# Pressure order and apparent barrier when two ligands carry off one metal atom

Acetylacetone vapour, written HL, etches cobalt monoxide in this model by

$$\mathrm{CoO(s)} + 2\,\mathrm{HL(g)} \rightarrow \mathrm{CoL_2(g)} + \mathrm{H_2O(g)} .$$

Two ligands L are needed for each cobalt atom. The task is to find how the etch rate responds to the pressure $P$ and to the temperature $T$. At each **Predict**, cover the lines below it and commit to an answer before reading on.

## 1. Premises and conventions

1. The surface has one kind of site. One L or one H fills one site. The fractions of sites that hold L, hold H or are vacant are $\theta_L$, $\theta_H$ and $\theta_*$, so that
$$\theta_L+\theta_H+\theta_*=1 .$$
2. HL adsorbs dissociatively on two vacant sites, and L and H can recombine and desorb:
$$\mathrm{HL(g)} + 2\,* \rightleftharpoons \mathrm{L}* + \mathrm{H}* .$$
3. Occupation is random, without interactions between adsorbates. The chance that a pair of neighbouring sites holds two given species is then the product of their fractions. The adsorption rate is $k_aP\theta_*^2$ and the desorption rate is $k_d\theta_L\theta_H$, both in molecules per site and time.
4. Two L form the complex, which leaves irreversibly. The number of complexes formed per site and time is
$$r=k\,\theta_L^2 .$$
The number of neighbour pairs per site is absorbed in $k$.
5. The oxygen atom freed by each departing complex leaves at once as water and takes two adsorbed H with it. H has no other path away from the surface except recombination with L.
6. The layer below presents as many sites as the layer removed. The surface starts clean, and the rates are evaluated in the steady state.
7. Recombination is fast compared with complex formation, $k_d\gg 2k$, at every temperature considered. The results are taken in the limit $2k/k_d\to 0$.

## 2. How much ligand is on the surface?

**Predict.** Premise 1 gives one equation for three fractions. Which relation between $\theta_L$ and $\theta_H$ follows from the way the species arrive and leave?

Let $J=k_aP\theta_*^2-k_d\theta_L\theta_H$ be the net adsorption rate. Each adsorbing molecule adds one L and one H. Each etch event removes two L and two H. Hence

$$\frac{d\theta_L}{dt}=J-2r,\qquad \frac{d\theta_H}{dt}=J-2r .$$

Subtracting the equations gives

$$\frac{d(\theta_L-\theta_H)}{dt}=0 .$$

The difference is zero on the clean surface, so it stays zero:

$$\theta_L=\theta_H .$$

In the steady state $J=2r$. With equal coverages this reads

$$k_aP\theta_*^2-k_d\theta_L^2=2k\theta_L^2 ,$$

and therefore

$$\frac{\theta_L^2}{\theta_*^2}=\frac{k_aP}{k_d+2k} .$$

By premise 7 the denominator becomes $k_d$. Define the adsorption constant $K=k_a/k_d$, which has the unit of an inverse pressure, and the dimensionless number

$$s=\sqrt{KP} .$$

The positive root is then

$$\theta_L=s\,\theta_* .$$

**Predict.** What is the vacant fraction in terms of $s$? Count both fragments before you answer.

The site balance is $\theta_*+s\theta_*+s\theta_*=1$. It gives

$$\theta_*=\frac{1}{1+2s},\qquad \theta_L=\theta_H=\frac{s}{1+2s} .$$

The 2 in the denominator arises because L and H compete for the same sites. As $s\to\infty$ the surface fills, and L holds half of the sites.

### Does a nearly full surface spoil the fast exchange?

Adsorption needs two vacancies, and these become rare as the surface fills. Compare the adsorption rate with the ligand consumption $2r$:

$$\frac{k_aP\theta_*^2}{2k\theta_L^2}=\frac{k_aP}{2k\,s^2}=\frac{k_aP}{2k\,KP}=\frac{k_d}{2k} .$$

The pressure cancels. The condition $k_d\gg 2k$ thus secures fast exchange at any coverage within the model.

## 3. The rate law

Inserting $\theta_L$ into premise 4 gives

$$\boxed{\,r=\frac{k\,s^2}{(1+2s)^2},\qquad s=\sqrt{KP}\,}$$

**Predict.** Two ligands enter each complex. Is the reaction therefore second order in pressure on a nearly empty surface?

For $s\to0$ the denominator tends to 1, and

$$r\to k s^2=kKP .$$

The order is one. Each ligand coverage grows as $\sqrt P$, because one molecule produces two fragments. The product of two such coverages grows as $P$.

For $s\to\infty$ the rate tends to

$$r_{\max}=\frac{k}{4} .$$

The factor $1/4$ is the square of the limiting ligand coverage $1/2$.

The full rate law is compared with its empty-surface and saturation limits in the figure, which shows $r/k$ against $KP$ at fixed temperature. The limits cross at $KP=1/4$, where the full rate is only a quarter of the value that either of them gives. The passage from first order to saturation is thus gradual and extends over several decades of pressure.

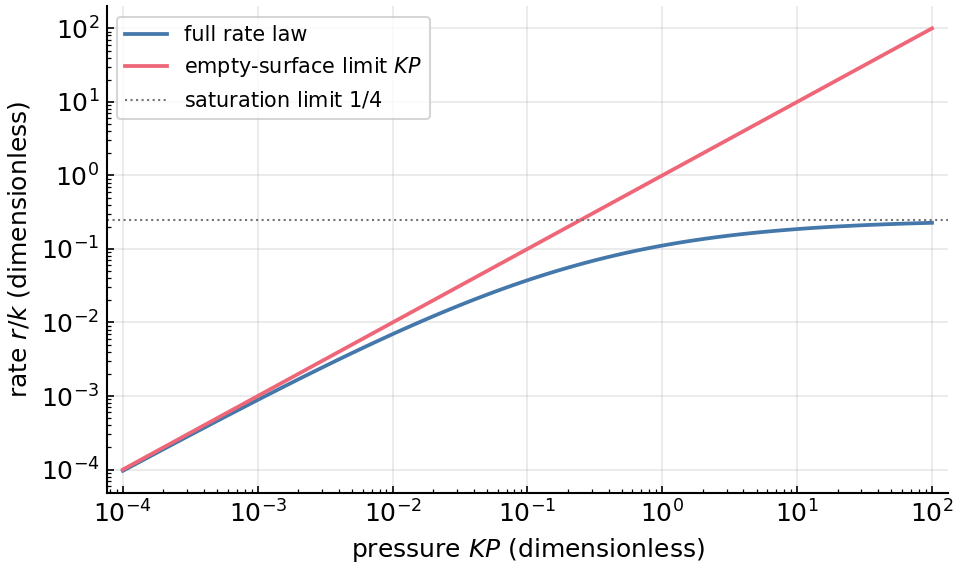

## 4. The pressure order

The order at fixed temperature is the local logarithmic slope

$$n=\left(\frac{\partial\ln r}{\partial\ln P}\right)_T .$$

A logarithm of a quantity with a unit means the logarithm of its ratio to a fixed reference. The reference drops out of the derivative.

Take the logarithm of the rate law:

$$\ln r=\ln k+2\ln s-2\ln(1+2s) .$$

**Predict.** Differentiate with respect to $\ln s$ first. Which fraction of the surface appears?

Since $d/d\ln s=s\,d/ds$,

$$\frac{\partial\ln r}{\partial\ln s}=2-\frac{4s}{1+2s}=\frac{2}{1+2s}=2\theta_* .$$

From $\ln s=\tfrac12\ln K+\tfrac12\ln P$ follows $\partial\ln s/\partial\ln P=\tfrac12$. The chain rule gives

$$\boxed{\,n=\frac{1}{1+2s}=\theta_*\,}$$

The pressure order equals the vacant fraction. It falls from one on an empty surface towards zero on a full one.

The relation can be inverted. Solving for $s$ gives

$$s=\frac{1-n}{2n} .$$

Because $2s/(1+2s)=1-n$, the rate can also be written as

$$r=\frac{k}{4}(1-n)^2 .$$

Within the model, a known order thus gives the fraction of the saturation rate that has been reached, without separate knowledge of $K$.

## 5. The apparent barrier

The apparent barrier at fixed pressure is defined by

$$E_{\mathrm{app}}=-R\left(\frac{\partial\ln r}{\partial(1/T)}\right)_P .$$

Two further premises describe the temperature dependence:

$$k=A\,e^{-E/RT},\qquad K=K_0\,e^{-\Delta H_{\mathrm{ads}}/RT},$$

with $A$, $E$, $K_0$ and $\Delta H_{\mathrm{ads}}$ constant. The enthalpy $\Delta H_{\mathrm{ads}}$ is counted per mole of HL that adsorbs and dissociates. It is negative for exothermic adsorption.

**Predict.** Two ligands are consumed per complex. Should the empty-surface limit contain $2\Delta H_{\mathrm{ads}}$ or $\Delta H_{\mathrm{ads}}$?

The contribution of the rate constant is

$$-R\,\frac{\partial\ln k}{\partial(1/T)}=E .$$

At fixed pressure, $\ln s$ contains half of $\ln K$, so

$$-R\,\frac{\partial\ln s}{\partial(1/T)}=\frac{\Delta H_{\mathrm{ads}}}{2} .$$

The slope $\partial\ln r/\partial\ln s=2/(1+2s)$ is known from Section 4. Adding the two contributions gives

$$E_{\mathrm{app}}=E+\frac{2}{1+2s}\cdot\frac{\Delta H_{\mathrm{ads}}}{2},$$

that is,

$$\boxed{\,E_{\mathrm{app}}=E+\frac{\Delta H_{\mathrm{ads}}}{1+2s}=E+n\,\Delta H_{\mathrm{ads}}\,}$$

The empty-surface limit is $E+\Delta H_{\mathrm{ads}}$, with one adsorption enthalpy. The two ligands contribute a factor 2, and the square root in $s$ contributes a factor $\tfrac12$. Near saturation $n$ tends to zero and $E_{\mathrm{app}}$ tends to $E$.

For exothermic adsorption, heating increases $k$ and decreases $K$. The second effect lowers the apparent barrier in proportion to the vacant fraction.

### Is the Arrhenius plot straight?

**Predict.** With $E$ and $\Delta H_{\mathrm{ads}}$ constant, does $E_{\mathrm{app}}$ rise, fall or stay constant on heating at fixed pressure?

The order depends on temperature through $s$. From $n=1/(1+2s)$,

$$\frac{dn}{ds}=-2n^2,\qquad \left(\frac{\partial s}{\partial T}\right)_P=\frac{s\,\Delta H_{\mathrm{ads}}}{2RT^2} .$$

Multiplying these and using $2sn=1-n$ gives

$$\left(\frac{\partial n}{\partial T}\right)_P=-\frac{n(1-n)\,\Delta H_{\mathrm{ads}}}{2RT^2} .$$

Hence

$$\left(\frac{\partial E_{\mathrm{app}}}{\partial T}\right)_P=-\frac{n(1-n)\,(\Delta H_{\mathrm{ads}})^2}{2RT^2} .$$

For $0<n<1$ and $\Delta H_{\mathrm{ads}}\ne0$ this is negative. The apparent barrier falls on heating, whichever sign the adsorption enthalpy has, and the Arrhenius plot is curved.

## 6. Test your understanding: separate sites for H

Change one premise. Let L occupy sites of kind A and H occupy sites of kind B, in equal numbers. Define $\theta_L$ and $\theta_H$ as fractions of their own kinds, and keep $r=k\theta_L^2$, now per A site.

**Predict.** What replaces the factor $1+2s$?

The arrival and departure of equal numbers of L and H again give $\theta_L=\theta_H$. Fast exchange now requires

$$KP(1-\theta_L)^2=\theta_L^2 .$$

The positive root gives $\theta_L=s(1-\theta_L)$, so

$$\theta_L=\frac{s}{1+s},\qquad r=\frac{k s^2}{(1+s)^2} .$$

The same differentiation yields

$$n=\frac{1}{1+s},\qquad E_{\mathrm{app}}=E+\frac{\Delta H_{\mathrm{ads}}}{1+s} .$$

The relation $E_{\mathrm{app}}=E+n\Delta H_{\mathrm{ads}}$ survives. The saturation rate changes from $k/4$ to $k$, because H no longer displaces L. The factor 2 in $1+2s$ therefore records the shared sites and not the two ligands of the complex.

## 7. Illustration: acetylacetone on CoO near saturation

Return to shared sites. The conditions are $T=500$ K and $P=100$ Pa. The kinetic parameters are assumed values of the model:

| Assumed parameter | Value |
|---|---|
| $K$ at 500 K | 1 Pa$^{-1}$ |
| $\Delta H_{\mathrm{ads}}$ | −100 kJ/mol |
| $E$ | 140 kJ/mol |
| $A$ | 10¹³ s$^{-1}$ |

**Coverage and order.** The first step is

$$s=\sqrt{KP}=10 .$$

The vacant fraction and the order are both

$$n=\frac{1}{1+2s}=0.0476 .$$

L holds a fraction 0.476 of the sites, and H holds the same fraction. The rate has reached 90.7 % of its saturation value $k/4$.

**Predict.** By what factor does the rate grow if the pressure is doubled?

Doubling $P$ multiplies $s$ by $\sqrt2$. The rate law gives

$$\frac{r(2P)}{r(P)}=2\left(\frac{1+2s}{1+2\sqrt2\,s}\right)^2=1.028 .$$

This is below $2^n=1.034$, because the order falls while the pressure rises.

**Apparent barrier.** The boxed result gives

$$E_{\mathrm{app}}=E+n\,\Delta H_{\mathrm{ads}}=135.2\ \text{kJ/mol} .$$

As a check, evaluate the full rate law at 499 K and 501 K, with $K$ changed according to its exponential law. The slope between these points is 135.2 kJ/mol. On an empty surface the same parameters would give $E+\Delta H_{\mathrm{ads}}=40$ kJ/mol.

**Etch rate.** The rate constant is $k=0.0237$ s$^{-1}$, and the rate law gives $r=0.00537$ complexes per site and second.

To convert this into a depth, let the surface be a (001) face with one model site per surface cobalt atom. The rock-salt cell of edge $a$ contains four CoO units, and the (001) layers are spaced by $a/2$. Each layer therefore holds

$$\frac{4}{a^3}\cdot\frac a2=\frac{2}{a^2}$$

cobalt atoms per area. Removing one CoO unit per site lowers the surface by $a/2$, so the etch rate is

$$v=\frac{a}{2}\,r .$$

The compiled lattice constant is $a=4.254$ Å (Liu 2019, temperature not stated). It is taken as the value at the process temperature. The result is

$$v=0.00114\ \text{nm/s},$$

and an exposure of 600 s removes 0.686 nm in this model.